CRITICAL TEMPERATURE DIFFERENCE FOR CONVECTION IN A STRONG AXIAL FIELD

RESULT

A horizontal layer of conducting melt, of thickness H, is heated from below and lies in a uniform vertical magnetic field B. Convection sets in as a steady flow. For large Hartmann number Ha the critical Rayleigh number and the critical temperature difference are

Ra_c → π² Ha²,  ΔT_c → π² σ B² α / (ρ g β H),

where the arrow means that the ratio of the two sides tends to 1. The viscosity cancels from the leading term. The limit is the same for stress-free and for no-slip walls, and π² Ha² is a lower bound for Ra_c at every Ha.

SYMBOLS AND PREMISES

σ is the electrical conductivity, ρ the density, ν the kinematic viscosity, α the thermal diffusivity, β the volume expansion coefficient and g the acceleration of gravity. The dimensionless groups are

Ra = gβΔT H³/(να),  Ha² = σB²H²/(ρν),  Pr = ν/α.

1. The layer is unbounded horizontally. Its walls, at z = 0 and z = H, are impermeable, electrically insulating and held at fixed temperatures, the lower one hotter by ΔT > 0.
2. Material properties are constant, except that density varies linearly with temperature in the buoyancy force (Boussinesq approximation).
3. The field induced by the flow is neglected, so the current density is j = σ(−∇φ + u×B), with electric potential φ.
4. Disturbances of the state of rest are infinitesimal, so the equations are linear.

PROOF

Step 1. Equations for vertical velocity and temperature.

Let u be the velocity, w its vertical component, p the pressure disturbance and θ the temperature disturbance. With ∇·u = 0,

ρ ∂u/∂t = −∇p + ρgβθ e_z + j×B + ρν∇²u,
∂θ/∂t = (ΔT/H) w + α∇²θ.

Take the curl of the momentum equation twice and keep the vertical component. The pressure drops out. The velocity terms give −∇²w, and the buoyancy term gives −ρgβ∇_h²θ, where ∇_h² is the horizontal Laplacian. For the magnetic force,

[∇×∇×(j×B)]_z = B ∂/∂z (∇×j)_z = σB² ∂²w/∂z²,

because the curl of ∇φ vanishes and ∇×(u×B) = B ∂u/∂z. Hence

∂(∇²w)/∂t = gβ∇_h²θ − (σB²/ρ) ∂²w/∂z² + ν∇⁴w.

Disturbances with w = 0 cannot grow. Their temperature obeys pure diffusion and decays. A mode with w = θ = 0 receives no work from buoyancy, while viscosity and the Joule heat j²/σ can only remove kinetic energy. It remains to treat modes with w ≠ 0.

Step 2. Scaled modes.

Measure length in H, time in H²/α, velocity in α/H and temperature in ΔT. Take w = W(z) and θ = Θ(z), each multiplied by exp(st) and a horizontal wave of wavenumber a > 0. With D = d/dz and M = a² − D²,

(s/Pr) M W = −(M² − Ha² D²) W + Ra a² Θ,
s Θ = W − M Θ.

The walls require W = Θ = 0. In addition, continuity gives D²W = 0 at a stress-free wall and DW = 0 at a no-slip wall.

Step 3. Onset is steady, and the threshold is a minimum.

Multiply the second equation by Ra a². The pair is then a symmetric eigenvalue problem, since both equations contain the same coupling Ra a² and all boundary terms vanish on integration by parts. The factors of s form a positive quadratic form. Every s is therefore real, and growth can begin only through s = 0, which is a steady onset.

By the Rayleigh–Ritz principle for symmetric problems with a discrete spectrum, the largest s is the maximum of

[2Ra a² ∫WΘ − E − Ra a² ∫ΘMΘ] / [(1/Pr)∫WMW + Ra a² ∫Θ²],

with integrals from 0 to 1 and

E = ∫[(D²W)² + 2a²(DW)² + a⁴W²] + Ha² ∫(DW)².

The denominator is positive, so growth occurs exactly when some pair W, Θ makes the numerator positive. For given W the numerator is largest at MΘ = W, where it equals Ra a² ∫W M⁻¹W − E. The threshold at wavenumber a is thus

Ra(a) = min over W of E / (a² ∫W M⁻¹W).

Step 4. Lower bound, attained at stress-free walls.

Expand W = Σ c_n sin(nπz), n = 1, 2, 3, …, and put μ_n = n²π² + a² and e_n = μ_n² + n²π²Ha². Parseval's theorem gives

E = ½ Σ e_n c_n²,  ∫W M⁻¹W = ½ Σ c_n²/μ_n.

Since e_n μ_n grows with n, e_n ≥ e₁μ₁/μ_n for every n. Therefore, for either kind of wall,

Ra(a) ≥ e₁μ₁/a² = (π² + a²)[(π² + a²)² + π²Ha²]/a² > π²Ha².

The function W = sin(πz) satisfies the stress-free conditions and gives equality in the first relation. With x = a², setting the derivative of this threshold to zero gives

2x³ + 3π²x² = π⁶ + π⁴Ha².

The left side increases with x, so there is one positive root x_c. The threshold grows without bound as x → 0 and as x → ∞, so x_c is its minimum. Eliminating π⁴Ha²/x_c from the threshold gives, for two stress-free walls,

Ra_c = π²Ha² + 3(π² + x_c)².

For large Ha the root tends to x_c → (π⁴Ha²/2)^(1/3). The second term then grows as Ha^(4/3), more slowly than the first, and Ra_c/Ha² → π². The leading relative excess over π²Ha² is 3[π/(2Ha)]^(2/3).

Step 5. Upper bound for no-slip walls.

For a whole number m ≥ 1 take

W = sin(πz) − (1/m) Σ sin(nπz)/n, with n = 3, 5, …, 2m+1.

The sum has m terms. At both walls W = 0, and DW = 0 because the m terms together cancel the slope of sin(πz). This W is therefore admissible in the minimum of Step 3.

Its coefficients are c₁ = 1 and c_n = −1/(mn). The magnetic parts of the m added terms sum to π²Ha²/m. For the remaining parts, 3 ≤ n ≤ 2m+1 gives

μ_n²/n² = n²π⁴ + 2π²a² + a⁴/n² ≤ (2m+1)²π⁴ + 2π²a² + a⁴.

Keeping only the first term of Σ c_n²/μ_n lowers the denominator and so raises the quotient. Hence

Ra(a) ≤ (1 + π²/a²) { (π² + a²)² + π²Ha² + (1/m)[π²Ha² + (2m+1)²π⁴ + 2π²a² + a⁴] }.

Choose a² = Ha^(2/3), hold m fixed and let Ha → ∞. After division by Ha² the right side tends to π²(1 + 1/m). Since m can be chosen as large as desired, the upper limit of Ra_c/Ha² is at most π². With the lower bound of Step 4, Ra_c/Ha² → π² for no-slip walls too.

How quickly does the threshold approach its leading term as Ha grows? The plot shows Ra_c/(π²Ha²) for two stress-free walls, together with the upper bound for two no-slip walls, taken at a² = x_c and with m the whole part of Ha/(2π). The no-slip threshold lies between the two curves, which draw together as they fall towards 1.

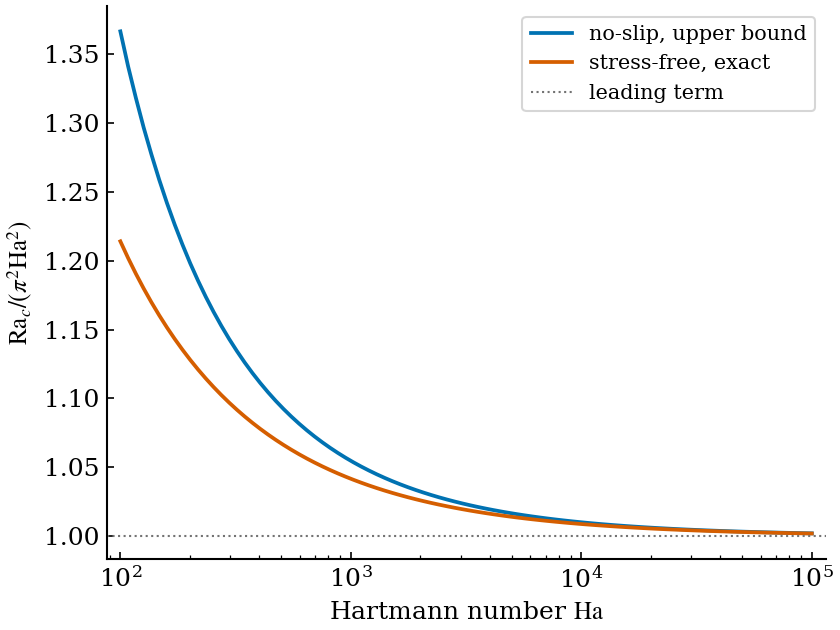

If one wall is stress-free and the other no-slip, the admissible functions include those for two no-slip walls and are included in those for two stress-free walls. The threshold lies between the two cases and has the same limit.

Step 6. Return to physical quantities.

Insert the definitions of Ra and Ha² into Ra_c = π²Ha²:

gβΔT_c H³/(να) = π² σB²H²/(ρν).

The factor 1/ν cancels. Solving for ΔT_c gives

ΔT_c = π² σB²α/(ρgβH),

which is the stated leading term. At fixed material properties it grows as B² and falls as 1/H. ∎

NUMERICAL ILLUSTRATION

Consider a model liquid-metal layer at B = 0.5 T. Its thickness is H = 100 mm, and g = 9.81 m/s². The material parameters are all assumed:

σ = 4 × 10⁶ S/m
ρ = 6000 kg/m³
ν = 3 × 10⁻⁷ m²/s
α = 10⁻⁵ m²/s
β = 10⁻⁴ K⁻¹

The Hartmann number is Ha = BH√[σ/(ρν)] = 2357. The leading formula gives

ΔT_c = π²σB²α/(ρgβH) = 167.7 K.

At this finite Ha, the exact minimum of Step 4 gives ΔT_c = 171.6 K for stress-free walls, which is 2.3 % above the leading value. For no-slip walls this stress-free value is a lower bound. Step 5, with m = 200 and a² = x_c, gives the upper bound 172.7 K. The model layer with no-slip walls therefore starts to convect at a temperature difference between 171.6 K and 172.7 K.